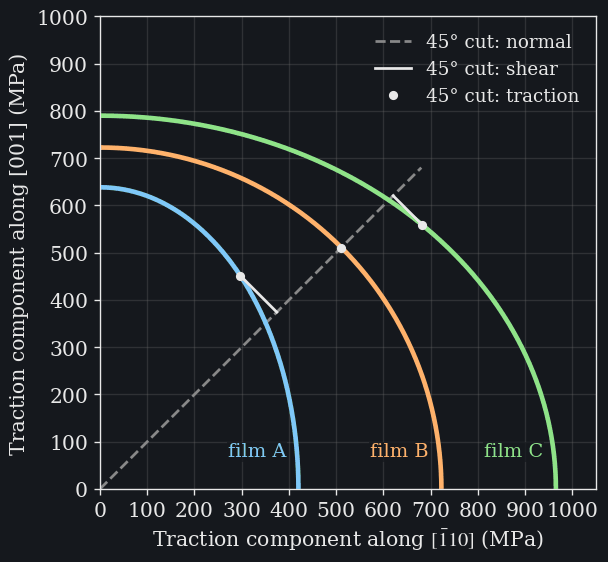

Stretch a thin crystal film by the same 0.4 % in every direction along its surface, and it need not pull back equally in every direction. How unevenly it pulls reveals a stiffness that is written nowhere on the figure.

Imagine slicing straight down through the film. The force per area across the slice is an arrow from the origin, and as the slice turns, the arrow's tip traces one of the coloured curves. Vertical on the figure is an edge of the crystal's cubic cell; horizontal is a diagonal of a cube face.

A cube can be skewed in two ways: by changing the right angle between its edges, or the one between its face diagonals. In all three calculated films the second resistance is $K=51$ GPa. The first, $H$, is hidden, and it alone differs from film to film. Film C has rough values for silicon; A and B are invented companions.

$H$ enters because the film's top is free, so the film thins as it is stretched. One face diagonal lies in the film and lengthens; the other points through its thickness and shortens. Together they skew the angle between the cube edges. With nothing pulling on the top, the horizontal pull comes entirely from resistance to that skewing. For small strains, the curve's width divided by its height is

$$r=\frac{2H}{H+K},\qquad\text{so}\qquad H=K\,\frac{r}{2-r}.$$

The amount of stretch has dropped out. So has the crystal's resistance to being squeezed evenly from all sides. Both change the size of the curve, but not its shape.

A single white dot is enough to find $r$. It marks a slice that faces midway between the two axes and so weighs both directions equally: its horizontal reading divided by its vertical one is $r$. The blue dot sits near 300 across and 450 up, so $r\approx 2/3$ and $H$ is about half of $K$, roughly 25 GPa. Do the same with the green dot, and silicon's $H$ comes out at about one and a half times $K$.

Even without numbers, the short white lines sort the films. Each shows the sideways part of the force, the part that acts along the slice. Where the dot lies below the dashed line, $H$ exceeds $K$; where it lies above, $H$ is the smaller. The film with no white line has its hidden value given away by the shape of its curve: $H=K$.

The method has a built-in ceiling. However large $H$ becomes, the curve can never be more than twice as wide as it is tall. Towards that limit, large changes in stiffness barely alter the shape. For silicon, a 1 % error in $r$ already becomes an error of about 2.6 % in $H$; for film A it is only about 1.5 %. The softer the hidden resistance, the more sharply the shape reveals it.